Residual resistance of an ideal contact on a finite layer: margin comments

**1. The claim, with its reference point.** A layer of resistivity ρ, thickness t and width W carries a current I to a top contact of length d. Measure x from the contact edge that faces the feed, positive towards the feed. Far out on the feed side, the potential V relative to the contact satisfies

V/I − R_s x/W → R_c, with R_s = ρ/t, (1)

R_c = (ρ/πW) ln[4/(1 − e^(−πd/t))]. (2)

R_c is therefore what remains after the sheet resistance has been subtracted up to the contact edge, and no further.

**2. The premises.**
- The layer is homogeneous, isotropic and ohmic, and nothing varies across the width W.
- It fills 0 < y < t and extends without end in both x directions. The part beyond the contact, x < −d, stays in place but is not fed.
- The contact covers −d < x < 0 at y = t. It is an equipotential, V = 0, with no interface resistance.
- The rest of the top surface and the whole bottom surface are insulated.
- The current density becomes uniform as x → +∞ and vanishes as x → −∞. V stays bounded near the contact edges.

In the steady state the current density j = −∇V/ρ has no divergence, so ∇²V = 0 in two dimensions.

**3. Why one solution suffices.** Let D be the difference of two solutions with the same I. It vanishes on the contact, has zero normal derivative on the insulated surfaces and carries no net current at either end. Where both surfaces are insulated, D is a sum of terms in cos(nπy/t). The linear term is excluded by the zero net current and the growing exponentials by the far conditions. What remains is a constant plus decaying terms, so the flux of D∇D through distant cross-sections vanishes.

At a contact edge, separation in polar coordinates gives the powers r^(n+1/2). Boundedness leaves r^(1/2) and higher, and the flux of D∇D through a small half-circle is then of order r, which also vanishes. Green's identity gives ∫|∇D|² dx dy = 0. So D is constant, and the contact makes it zero. Any function that meets the premises is the solution.

**4. First map: from the layer to a half-plane.** Put z = x + iy and

w = e^(πz/t), q = e^(−πd/t). (3)

The layer becomes the upper half-plane. The bottom surface goes to the positive real axis, and the top surface to the negative one, where w = −e^(πx/t). The contact is the segment from −1 to −q. The feed lies at w = ∞. The unfed end lies at w = 0, an ordinary point of the insulated boundary.

Shift and scale the segment to run from −1 to 1:

u = (2w + 1 + q)/(1 − q). (4)

Indeed w = −1 gives u = −1, and w = −q gives u = 1.

**5. Second map: from the half-plane to parallel field lines.** Write u = cosh ζ with ζ = ξ + iη. Then

u = cosh ξ cos η + i sinh ξ sin η. (5)

The half-strip ξ > 0, 0 < η < π corresponds one-to-one to the upper half-plane. Its end ξ = 0 is the contact, and its sides η = 0 and η = π are the insulated boundaries. Hence take

V = (ρI/πW) ξ. (6)

The conditions hold one by one:
- ξ is the real part of an analytic function of z, so it is harmonic.
- On the contact ξ = 0.
- On the insulated surfaces η is constant. By the Cauchy–Riemann equations the normal derivative of ξ is then zero.
- The current through any line from one insulated side to the other is (W/ρ)(ρI/πW)Δη with Δη = π, which is I.
- Near w = 0, ζ is analytic in w, and dw/dz = πw/t → 0. The current density therefore vanishes at the unfed end.

**6. Where the 4 comes from.** From u = cosh ζ follows e^ζ = u + √(u² − 1), with the root that behaves as u at large |u|. So ξ − ln|2u| → 0 towards the feed. By (4), ln|2u| − ln[4|w|/(1 − q)] → 0, and |w| = e^(πx/t). Together,

ξ − πx/t → ln[4/(1 − q)]. (7)

Multiplication by ρ/(πW) turns πx/t into ρx/(Wt) = R_s x/W, and the constant into (2). One factor 2 comes from the inverse hyperbolic cosine, the other from the half-length (1 − q)/2 of the segment.

**7. The mean over the thickness is linear up to the contact edge.** Let ⟨V⟩ be the mean of V over the thickness at fixed x > 0. Both surfaces are insulated there, so

d²⟨V⟩/dx² = −(1/t)[∂V/∂y] taken from y = 0 to y = t = 0.

The mean is linear in x, with a slope fixed by I. Comparison with (1) gives

⟨V⟩ = I(R_s x/W + R_c) for every x ≥ 0, (8)

where continuity includes x = 0. Thus I R_c is the mean potential of the cross-section directly below the feeding edge.

**8. Where the current enters.** On the contact put p = e^(πx/t), so that cos η = (1 + q − 2p)/(1 − q). The current density into the metal is (I/πW) dη/dx, or

j_c = (I/Wt) p/√[(p − q)(1 − p)]. (9)

It has an integrable singularity at each edge. The half of the contact nearer the feed runs from p = √q to p = 1 and takes the fraction

f = 1 − (1/π) arccos[(1 − √q)/(1 + √q)]. (10)

The argument of the arccosine is positive, so f exceeds 1/2. For d → ∞, q → 0 and j_c = (I/Wt)√[p/(1 − p)]. Far from the edge this falls as e^(−π|x|/2t). A decay length 2t/π thus appears without any interface resistance.

**9. The two limits.** For d/t → ∞, q → 0 and

R_c → (ln 4/π) ρ/W = 0.441 ρ/W. (11)

The thickness has dropped out. For d/t → 0, 1 − q approaches πd/t, and R_c approaches (ρ/πW) ln(4t/πd), which grows without bound as the contact shrinks.

The plot below shows R_c in units of ρ/W, which depends on d/t alone, together with the two limits. The full result (2) lies above both and passes smoothly from one to the other. The limits cross at d/t = 1/π, where (2) gives 0.587 ρ/W instead of their common value 0.441 ρ/W.

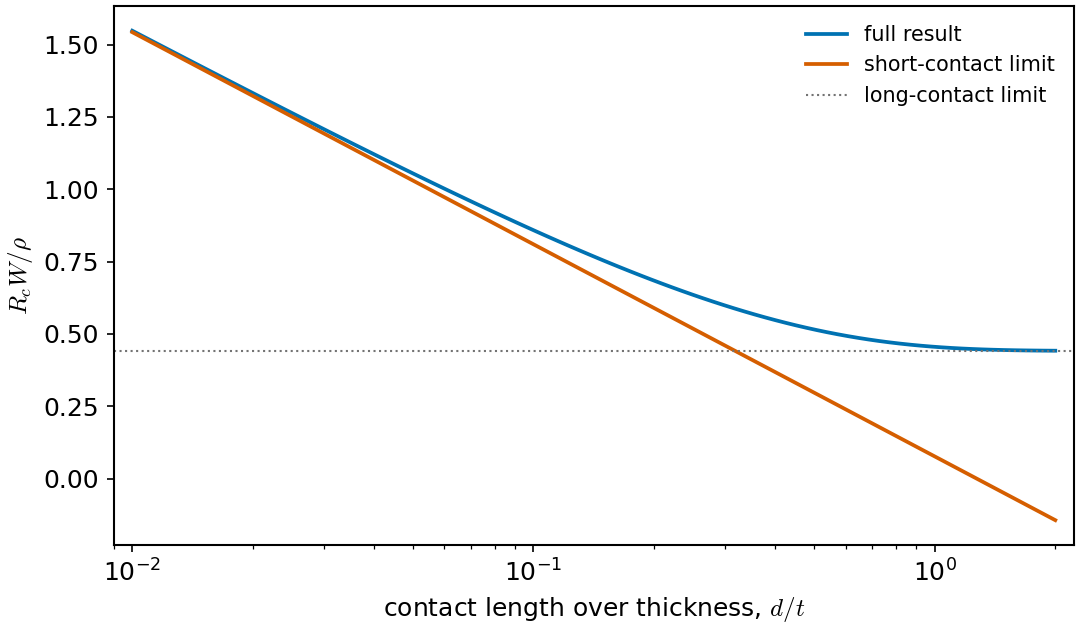

**10. What a one-dimensional reading makes of it.** Suppose R_c is attributed to an interface of specific resistance ρ_c on a layer with no vertical voltage drop. With i(x) the layer current flowing towards −x,

dV/dx = R_s i/W, di/dx = W V/ρ_c.

Hence V″ = V/L² with L = √(ρ_c/R_s). Since i = 0 at x = −d, V is proportional to cosh[(x + d)/L]. The resistance V(0)/i(0) is (R_s L/W) coth(d/L). Equating it to (2) gives

L coth(d/L) = (t/π) ln[4/(1 − q)]. (12)

The left side rises from 0 to ∞ with L, because (coth s)/s falls with s = d/L. There is one root, and it assigns the apparent value ρ_app = R_s L² to an interface whose true specific resistance is zero.

**11. Numbers for a narrow contact on p⁺ germanium.** Take a model p⁺ germanium film with t = 100 nm, W = 500 nm and d = 50 nm. The hole density 10²⁰ cm⁻³ and the hole mobility 100 cm²/(V s) are assumed, so the results belong to the model. With e the elementary charge, n_h the hole density and μ the mobility:

- ρ = 1/(e n_h μ) = 6.24 × 10⁻⁴ Ω cm, and R_s = 62.4 Ω per square.
- q = 0.208, and ln[4/(1 − q)] = 1.62.
- R_c = 6.43 Ω, against 5.51 Ω from (11) for a long contact.
- The same resistance belongs to an extra film length R_c W/R_s = 51.5 nm.
- The half of the contact nearer the feed takes 62.2 % of the current.
- Equation (12) gives L = 42.6 nm and ρ_app = 1.13 × 10⁻⁹ Ω cm².

In this model, a one-dimensional evaluation would report that last value for a perfect interface. It comes entirely from the bending of the current within the film.